# Mott s–d scattering: curvature of $\rho(T)$ and thermopower

I want the resistivity and thermopower of a metal in which mobile s electrons carry the current and are scattered by phonons into d states. The d density of states then sets the scattering rate, so its slope at the Fermi level should appear in the thermopower, and its slope and curvature there in the deviation of the resistivity from proportionality to $T$.

## Conventions and premises

The elementary charge is $e>0$, so an electron carries $-e$. $N(E)$ is the d density of states per volume and per spin, and $N_s(E)$ is the s density of states per volume for both spins. Primes on functions of energy are energy derivatives. A subscript F means evaluation at $E_F$, the chemical potential at $T=0$. With electrostatic potential $\varphi$ and chemical potential $\mu$, I define the electrochemical field

$$\boldsymbol{\mathcal E}=-\nabla\varphi+\frac{\nabla\mu}{e},$$

and the thermopower $S$ by $\boldsymbol{\mathcal E}=S\,\nabla T$ at zero current.

My premises are these.

1. The s band is isotropic and carries all the current. The d states carry none and stay in local equilibrium.
2. The s electrons scatter into d states by phonons that are themselves in local equilibrium. Other scattering is left out, and spin is conserved.
3. Phonon energies satisfy $\hbar\omega\ll k_BT$. I keep the leading order in $\hbar\omega/k_BT$, which makes the scattering elastic.
4. The lattice is harmonic and its volume fixed. The squared coupling, averaged over final d states, is the same for all s states within the thermal window.
5. The d states dominate the total density of states, so the total for both spins is $D(E)=2N(E)$.
6. $N(E)$ is smooth and positive around $E_F$, and the band edges lie many $k_BT$ away.

## Step 1: the scattering rate

Let $\mathbf k$ label an s state, $\mathbf q$ a d state, and $\lambda$ a phonon branch. Phonon absorption carries the factor $n$ and emission the factor $n+1$, where $n=1/(e^{\hbar\omega/k_BT}-1)$. Their sum has the limit

$$2n+1\;\to\;\frac{2k_BT}{\hbar\omega}.$$

By premise 3 I drop $\pm\hbar\omega$ from the energy balance. The golden rule then gives the rate from $\mathbf k$ to $\mathbf q$,

$$W_{\mathbf k\mathbf q}=\frac{2\pi}{\hbar}\sum_\lambda |M_\lambda(\mathbf k,\mathbf q)|^2\,\frac{2k_BT}{\hbar\omega_\lambda}\,\delta(E_{\mathbf k}-E_{\mathbf q}),$$

which to this order equals the reverse rate.

The collision term for the s distribution $f_{\mathbf k}$ is therefore

$$\sum_{\mathbf q}W_{\mathbf k\mathbf q}\left[f_{\mathbf q}(1-f_{\mathbf k})-f_{\mathbf k}(1-f_{\mathbf q})\right]
=\sum_{\mathbf q}W_{\mathbf k\mathbf q}\,(f_{\mathbf q}-f_{\mathbf k}).$$

The products $f_{\mathbf k}f_{\mathbf q}$ have cancelled. Premise 1 sets $f_{\mathbf q}=f_0(E_{\mathbf q})$, with $f_0$ the local Fermi function, and energy conservation sets $f_0(E_{\mathbf q})=f_0(E_{\mathbf k})$. Writing $f_{\mathbf k}=f_0+g_{\mathbf k}$, I get

$$\left(\frac{\partial f_{\mathbf k}}{\partial t}\right)_{\rm coll}=-\frac{g_{\mathbf k}}{\tau},\qquad \frac1\tau=\sum_{\mathbf q}W_{\mathbf k\mathbf q}.$$

A relaxation time thus follows from the premises, without a separate assumption.

Let $B$ be the average of $\sum_\lambda 2|M_\lambda|^2/(\hbar\omega_\lambda)$ over the final d states, and $V$ the crystal volume. The sum over $\mathbf q$ of the delta function is $V N(E)$, because only one spin is reached. Hence

$$\frac1{\tau(E)}=C\,T\,N(E),\qquad C=\frac{2\pi k_B}{\hbar}\,BV .$$

Since $|M_\lambda|^2$ scales as $1/V$, $C$ does not depend on the crystal volume. Premise 4 makes it independent of energy and temperature.

## Step 2: the current

In a steady state the linearised Boltzmann equation for an s electron of velocity $\mathbf v$ is

$$\mathbf v\cdot\nabla f_0+e\,\nabla\varphi\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=-\frac{g}{\tau}.$$

The force on the electron is $+e\nabla\varphi$, which gives the second term. The spatial gradient of the local Fermi function is

$$\nabla f_0=\left(-\frac{\partial f_0}{\partial E}\right)\left[\nabla\mu+\frac{E-\mu}{T}\nabla T\right].$$

Combining the two, the potentials group into $e\boldsymbol{\mathcal E}$:

$$g=-\tau\left(-\frac{\partial f_0}{\partial E}\right)\mathbf v\cdot\left[e\boldsymbol{\mathcal E}+\frac{E-\mu}{T}\nabla T\right].$$

The current density is the sum of $-e\mathbf v g$ over s states, per volume. In an isotropic band the angular average of $v_x^2$ is $v^2/3$, so

$$\mathbf J=\int dE\left(-\frac{\partial f_0}{\partial E}\right)\sigma(E)\left[\boldsymbol{\mathcal E}+\frac{E-\mu}{eT}\nabla T\right],$$

$$\sigma(E)=\Phi(E)\,\tau(E)=\frac{\Phi(E)}{C\,T\,N(E)},\qquad \Phi(E)=\tfrac13e^2N_s(E)v^2(E).$$

With $\langle H\rangle=\int dE\,(-\partial f_0/\partial E)\,H(E)$, the two transport coefficients are

$$\frac1\rho=\langle\sigma\rangle,\qquad S=-\frac{1}{eT}\,\frac{\langle(E-\mu)\sigma\rangle}{\langle\sigma\rangle}.$$

The second follows by setting $\mathbf J=0$.

## Step 3: the Sommerfeld expansion

With $x=(E-\mu)/k_BT$ the weight is

$$-\frac{\partial f_0}{\partial E}\,dE=\frac{dx}{4\cosh^2(x/2)} .$$

It is even in $x$ and integrates to one. For its second moment I expand in powers of $e^{-x}$ on the positive half-line and double:

$$\int_{-\infty}^{\infty}\frac{x^2\,dx}{4\cosh^2(x/2)}
=2\sum_{j=1}^{\infty}(-1)^{j+1}j\int_0^\infty x^2e^{-jx}dx
=4\sum_{j=1}^{\infty}\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{3}.$$

A Taylor expansion of $H$ about $\mu$ then gives

$$\langle H\rangle=H(\mu)+\frac{\pi^2}{6}(k_BT)^2H''(\mu)+O(T^4),$$

$$\langle(E-\mu)H\rangle=\frac{\pi^2}{3}(k_BT)^2H'(\mu)+O(T^4).$$

Here $H$ is held fixed as a function of energy. The prefactor $1/T$ in $\sigma(E)$ is taken outside before the orders are counted.

## Step 4: the shift of $\mu$

The electron density is fixed. Let $G(E)$ be the integral of $D$ from the lower band edge to $E$. Integration by parts turns the density into

$$\int D f_0\,dE=\langle G\rangle=G(\mu)+\frac{\pi^2}{6}(k_BT)^2D'(\mu)+O(T^4).$$

At $T=0$ the same density is $G(E_F)$. Equating the two and using $G(\mu)-G(E_F)=D_F\,(\mu-E_F)$ to leading order,

$$\mu-E_F=-\frac{\pi^2}{6}(k_BT)^2\frac{D'_F}{D_F}=-\frac{\pi^2}{6}(k_BT)^2\frac{N'_F}{N_F}.$$

The last equality is premise 5. The chemical potential moves towards lower density of states.

## Step 5: the resistivity

I now add one premise: $\Phi$ is constant over the thermal window. Then

$$\frac1\rho=\frac{\Phi}{CT}\left\langle\frac1N\right\rangle .$$

The derivatives I need are

$$\left(\frac1N\right)'=-\frac{N'}{N^2},\qquad \left(\frac1N\right)''=\frac{2N'^2}{N^3}-\frac{N''}{N^2}.$$

Two contributions enter at order $T^2$. Moving the evaluation point from $E_F$ to $\mu$ gives

$$\left(\frac1N\right)'_F(\mu-E_F)=\frac{1}{N_F}\,\frac{\pi^2}{6}(k_BT)^2\left(\frac{N'_F}{N_F}\right)^2,$$

and thermal broadening gives

$$\frac{\pi^2}{6}(k_BT)^2\left(\frac1N\right)''_F=\frac1{N_F}\,\frac{\pi^2}{6}(k_BT)^2\left[2\left(\frac{N'_F}{N_F}\right)^2-\frac{N''_F}{N_F}\right].$$

Their sum has the coefficient $1+2=3$ in front of the squared slope. Inverting with $1/(1+\epsilon)=1-\epsilon+O(\epsilon^2)$,

$$\boxed{\;\rho(T)=\frac{C N_F}{\Phi}\,T\left\{1-\frac{\pi^2k_B^2T^2}{6}\left[3\left(\frac{N'_F}{N_F}\right)^2-\frac{N''_F}{N_F}\right]\right\}\;}$$

up to terms of relative order $T^4$.

The sign of the curvature follows from two derivatives with respect to $T$:

$$\frac{d^2\rho}{dT^2}=\frac{CN_F}{\Phi}\,\pi^2k_B^2T\left[\frac{N''_F}{N_F}-3\left(\frac{N'_F}{N_F}\right)^2\right].$$

The bracket in the boxed formula can also be written as

$$3\left(\frac{N'}{N}\right)^2-\frac{N''}{N}=\frac{N^2}{2}\left(\frac1{N^2}\right)''.$$

So $\rho(T)$ bends upward when $1/N^2$ has negative curvature at $E_F$, and downward when that curvature is positive. At a quadratic minimum of $N$ the slope vanishes and $N''_F>0$, which gives upward bending.

## Step 6: the thermopower

For this step I first let $\Phi$ vary. The two averages of Step 3 give, to leading order in $T$,

$$S=-\frac{\pi^2k_B^2T}{3e}\left(\frac{\sigma'}{\sigma}\right)_F
=\frac{\pi^2k_B^2T}{3e}\left[\frac{N'_F}{N_F}-\frac{\Phi'_F}{\Phi_F}\right].$$

Evaluating at $E_F$ instead of $\mu$ changes $S$ at order $T^3$. The first term in the bracket is the d term. With $\Phi$ constant, as in Step 5, it is all that remains:

$$\boxed{\;S=+\frac{\pi^2k_B^2T}{3e}\,\frac{N'_F}{N_F}\;}$$

The plus sign arises because a rising d density shortens $\tau$. Electrons above $\mu$ then conduct less well than those below it.

## Step 7: a parabolic minimum

To see how close to the minimum $E_F$ has to lie, I take

$$N(E)=N_0\left[1+\left(\frac{E-E_0}{w}\right)^2\right],\qquad u=\frac{E_F-E_0}{w}.$$

The energy $w$ is the distance from the minimum at which $N$ has doubled. The logarithmic derivatives are

$$\frac{N'_F}{N_F}=\frac{2u}{w(1+u^2)},\qquad \frac{N''_F}{N_F}=\frac{2}{w^2(1+u^2)} .$$

Insertion into the two boxed results gives

$$\rho=\frac{CN_F}{\Phi}T\,(1+\delta),\qquad
\delta=\frac{\pi^2}{3}\left(\frac{k_BT}{w}\right)^2\frac{1-5u^2}{(1+u^2)^2},$$

$$S=\frac{\pi^2k_B^2T}{3e}\,\frac{2u}{w(1+u^2)} .$$

The curvature is upward for $|E_F-E_0|<w/\sqrt5$. It does not depend on which side of the minimum $E_F$ lies, whereas $S$ changes sign there.

For this density I can also check the truncated expansion. Let $t=k_BT/w$ and $m=(\mu-E_0)/w$. Here $G$ is a cubic polynomial, so its Sommerfeld series stops after the $T^2$ term. With the band edges far away, $m$ solves

$$m+\frac{m^3}{3}+\frac{\pi^2t^2}{3}\,m=u+\frac{u^3}{3}.$$

Define the integrals

$$I_p=\int_{-\infty}^{\infty}\frac{dx}{4\cosh^2(x/2)}\,\frac{x^p}{1+(m+tx)^2},\qquad p=0,1.$$

Then Step 2 gives, without expanding $1/N$,

$$\delta=\frac{1}{(1+u^2)I_0}-1,\qquad S=-\frac{k_B}{e}\,\frac{I_1}{I_0}.$$

## Numerical illustration

I consider a model metal line, meant for a wiring metal of the Mo or W kind on the supposition that $E_F$ lies in a minimum of the d density of states. The parameters are assumed: $w=$ 0.5 eV, and $E_F$ lies 0.05 eV above the minimum. The numbers therefore belong to the model.

Upward curvature requires an offset below $w/\sqrt5=$ 0.224 eV, and the assumed offset satisfies this. I evaluate both transport coefficients at 300 K and 600 K, with the phonons in the classical limit of premise 3.

| $T$ (K) | $\delta$ from expansion (percent) | $\delta$ from integrals (percent) | $S$ from expansion (µV/K) | $S$ from integrals (µV/K) |
|---|---|---|---|---|
| 300 | 0.819 | 0.800 | 2.90 | 2.71 |
| 600 | 3.28 | 3.02 | 5.81 | 4.61 |

At the higher temperature the cubic equation gives $\mu-E_F=$ −1.68 meV, a move towards the minimum. In both rows the expansion overestimates $\delta$ and $S$ relative to the integrals.

The expansion for $\delta$ is compared with the integrals as the distance of $E_F$ above the minimum varies, at a fixed temperature of 600 K and with $w=$ 0.5 eV. Both curves are positive near the minimum and negative far from it. The expansion changes sign at $w/\sqrt5$, the marked offset.

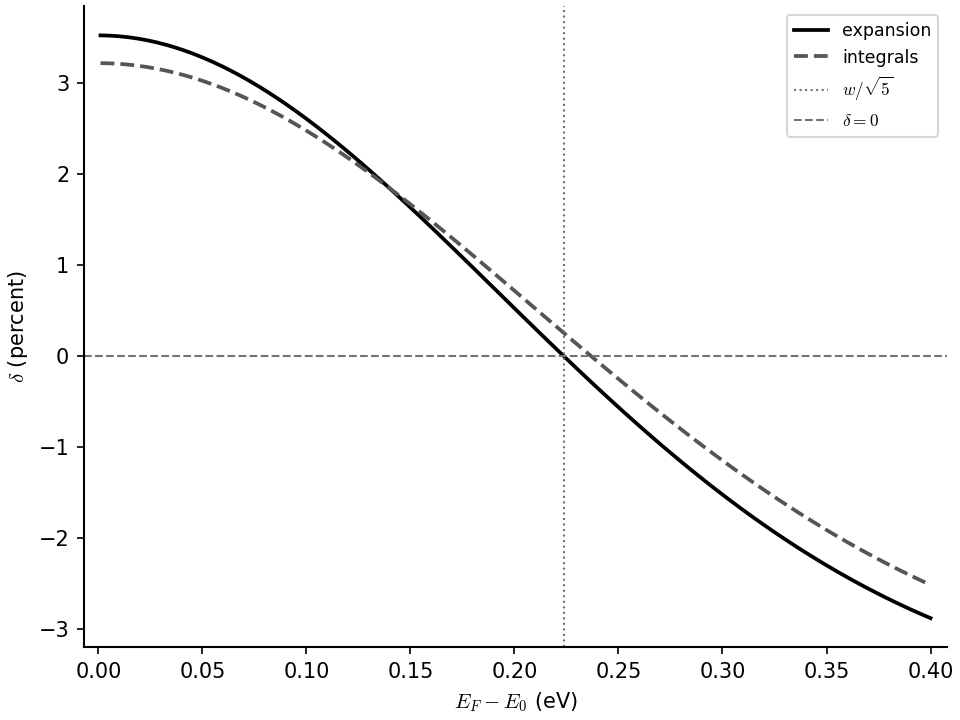

A resistivity strictly proportional to $T$ would double between the two temperatures. The integrals instead give

$\rho(T_2)/\rho(T_1)=$ 2.044,

where $T_1$ and $T_2$ are the lower and the higher temperature. The excess over 2 is the upward curvature: as the thermal window widens, it takes in energies at which the d density, and with it the scattering rate, is larger than at the minimum. The thermopower is positive because $E_F$ lies on the rising side.